Question: Why does a defect band widen with temperature while its mean stays fixed?

I am modelling the optical absorption of an electron trapped at a vacancy in a gate oxide. The electron couples linearly to one vibrational mode (the independent boson model). How do I get the mean, variance and skewness of the band at temperature T, and when may I treat the band as a Gaussian with a definite full width at half maximum (FWHM)?

Answer:

Find the logarithm of the Fourier transform of the spectrum. Its Taylor coefficients are the cumulants, and its behaviour at large coupling gives the Gaussian.

1. Premises

The defect has a ground state g and an excited state e. One harmonic mode of angular frequency ω, the same in both states, has ladder operators a and a†. The zero-point energy cancels in every transition and is dropped:

H_g = ħω a†a
H_e = ε + ħω a†a + √S ħω (a + a†)

Here ε is the vertical energy, the mean of H_e − H_g in the undisplaced mode, and S > 0 is the Huang–Rhys factor. The transition dipole does not depend on the vibration (Condon approximation). Before absorption the mode is in thermal equilibrium under H_g, with mean occupation

n = 1/(exp(ħω/kT) − 1), so that 2n + 1 = coth(ħω/2kT).

Let A(E) be the golden-rule line shape, normalised to unit area and without the photon-energy prefactor of the absorption coefficient:

A(E) = Σ_r Σ_s P_r |⟨s,e|r,g⟩|² δ(E − E_s,e + E_r,g),

where P_r are the thermal populations.

2. The Fourier transform of the spectrum

Define C(τ) = ∫ A(E) exp(iτE) dE, with τ an inverse energy. Inserting A(E) and using completeness gives

C(τ) = ⟨exp(iτH_e) exp(−iτH_g)⟩,

where the average is over the thermal state of H_g.

Let D(α) = exp(αa† − α*a), and write D = D(√S). Since D†aD = a + √S,

ħω D†a†aD = ħω a†a + √S ħω (a + a†) + Sħω,

and therefore H_e = ε − Sħω + ħω D†a†aD. With θ = τħω this turns C into

C = exp[iτ(ε − Sħω)] ⟨D† exp(iθa†a) D exp(−iθa†a)⟩.

The factors to the right of D† combine to D(√S e^(iθ)), because the rotation takes a† to a†e^(iθ). Also D† = D(−√S). The product rule

D(α)D(β) = D(α + β) exp[(αβ* − α*β)/2]

then gives the phase factor exp(iS sin θ) and the operator D(γ), with γ = √S(e^(iθ) − 1).

For an operator L linear in a and a†, Bloch's theorem for a thermal oscillator states ⟨exp L⟩ = exp(⟨L²⟩/2). With L = γa† − γ*a we have ⟨L²⟩ = −|γ|²(2n + 1), and |γ|² = 2S(1 − cos θ). Hence

ln C = iτ(ε − Sħω) + iS sin θ − S(2n + 1)(1 − cos θ)
= iτ(ε − Sħω) + S[(n + 1)(e^(iθ) − 1) + n(e^(−iθ) − 1)].

3. The cumulants

The cumulants κ_j are defined by ln C = Σ_j κ_j (iτ)^j / j!. Expanding the exponentials in θ = τħω gives

κ₁ = ε − Sħω + Sħω[(n + 1) − n] = ε
κ_j = S(ħω)^j [(n + 1) + (−1)^j n] for j ≥ 2.

In particular,

variance: κ₂ = σ² = S(ħω)² coth(ħω/2kT)
third cumulant: κ₃ = S(ħω)³
skewness: κ₃/σ³ = S^(−1/2) [tanh(ħω/2kT)]^(3/2).

The mean and the third cumulant do not depend on temperature. At T = 0 the skewness is S^(−1/2). It is positive, and it falls as T rises because σ grows while κ₃ stays fixed.

4. Why the third cumulant ignores temperature

A second route makes this visible. Put u = H_e − H_g − ε = √S ħω (a + a†). Expanding C to third order in τ, with energies measured from ε, gives

κ₃ = ⟨(H_g + u)³ − 3(H_g + u)²H_g + 3(H_g + u)H_g² − H_g³⟩.

The terms linear in u average to zero, and so does u³, because each is odd in the ladder operators. The thermal state commutes with H_g, so the quadratic terms reduce to

κ₃ = ⟨uH_g u − u²H_g⟩ = ½⟨[u,[H_g,u]]⟩.

Now [H_g,u] = √S (ħω)² (a† − a) and [a + a†, a† − a] = 2. The double commutator is the pure number 2S(ħω)³, whose average is the same in every state. This again gives κ₃ = S(ħω)³.

5. The Gaussian limit

The spectrum is a comb of lines at E_m = ε + (m − S)ħω with integer m, so "Gaussian" must refer to its envelope. Write V = σ²/(ħω)² = S coth(ħω/2kT). After the factor exp[iτ(ε − Sħω)] is removed, C is periodic in θ, and the weight of line m is its Fourier coefficient p(m), where

p(ν) = (1/2π) ∫ from −π to π of exp[−iνθ + iS sin θ − V(1 − cos θ)] dθ.

For real ν this is a smooth, real curve through all the line weights. Take it as the envelope.

Set θ = y/√V and ν = S + x√V. Then

√V p(ν) = (1/2π) ∫ from −π√V to π√V of exp[−ixy + iS(sin θ − θ) − V(1 − cos θ)] dy.

Let V → ∞ and examine the exponent at fixed y:

- V(1 − cos θ) → y²/2.
- |S(sin θ − θ)| ≤ V|θ|³/6 = |y|³/(6√V) → 0, since S ≤ V.
- 1 − cos θ = 2 sin²(θ/2) ≥ 2θ²/π² for |θ| ≤ π, so the integrand is bounded in magnitude by exp(−2y²/π²), which is integrable.

Dominated convergence therefore applies. Because |exp(−ixy)| = 1, the convergence is uniform in x:

√V p(S + x√V) → (1/2π) ∫ exp(−ixy − y²/2) dy = exp(−x²/2)/√(2π),

with the last integral over all real y. Dividing p by the line spacing ħω gives the limiting density in energy,

A_env(E) = exp[−(E − ε)²/(2σ²)] / √(2πσ²).

The limiting curve falls strictly with |x|, so uniform convergence forces the half-height points of the envelope towards x = ±√(2 ln 2). In the limit,

FWHM = 2√(2 ln 2) σ = 2.355 ħω √[S coth(ħω/2kT)].

The condition is V → ∞. Since coth ≥ 1, large S secures it at any temperature. For fixed S it is also reached as T → ∞, where coth(ħω/2kT) approaches 2kT/ħω and σ² approaches 2SħωkT.

6. Illustration: a vacancy in a model gate oxide

Take the assumed parameters ħω = 30 meV, S = 25 and ε = 3 eV. They define a model defect, not a particular oxide. The mean stays at 3 eV, and the zero-phonon line lies at ε − Sħω = 2.25 eV. The Gaussian-limit width and the skewness are:

T = 0: FWHM = 353 meV, skewness = 0.200
T = 100 K: FWHM = 364 meV, skewness = 0.182
T = 300 K: FWHM = 489 meV, skewness = 0.0756
T = 500 K: FWHM = 611 meV, skewness = 0.0387

To check the Gaussian at 300 K, evaluate the integral for p(ν) numerically at the two predicted half-height energies, ε ± FWHM/2. Relative to its value at E = ε, the envelope stands at 0.487 on the high-energy side and 0.511 on the low-energy side. The Gaussian gives 1/2 on both sides. The mean of the two computed ratios is 0.499, within one per cent of 1/2.

The band is lower and broader at 500 K than at 100 K, while its mean stays at the marked energy ε, and the envelope lies closer to the Gaussian at the higher temperature. The curves compare the full envelope p(ν)/ħω, with ν = S + (E − ε)/ħω, with A_env(E) at both temperatures, for fixed ħω = 30 meV, S = 25 and ε = 3 eV.

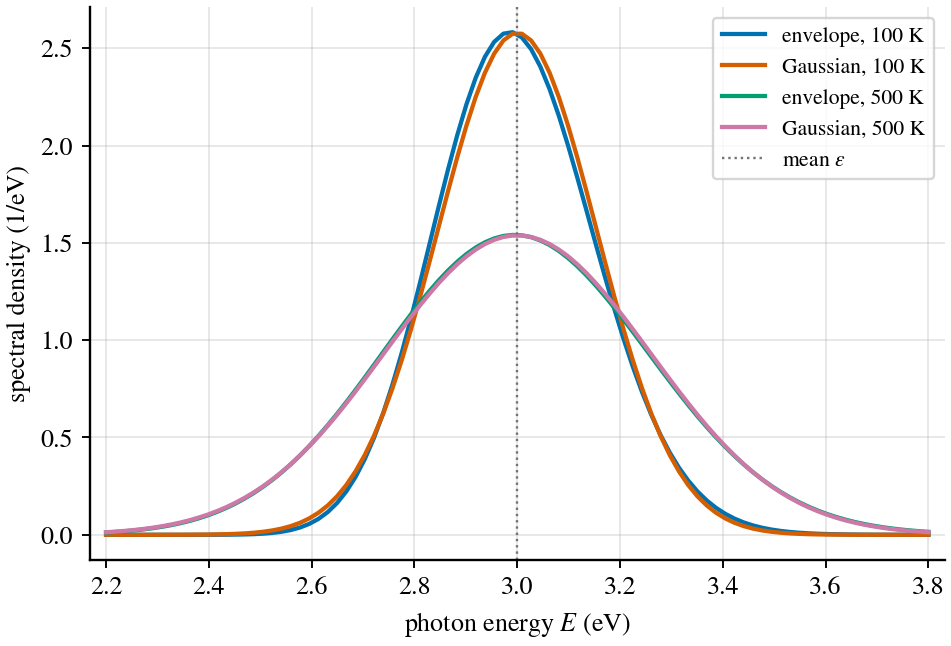

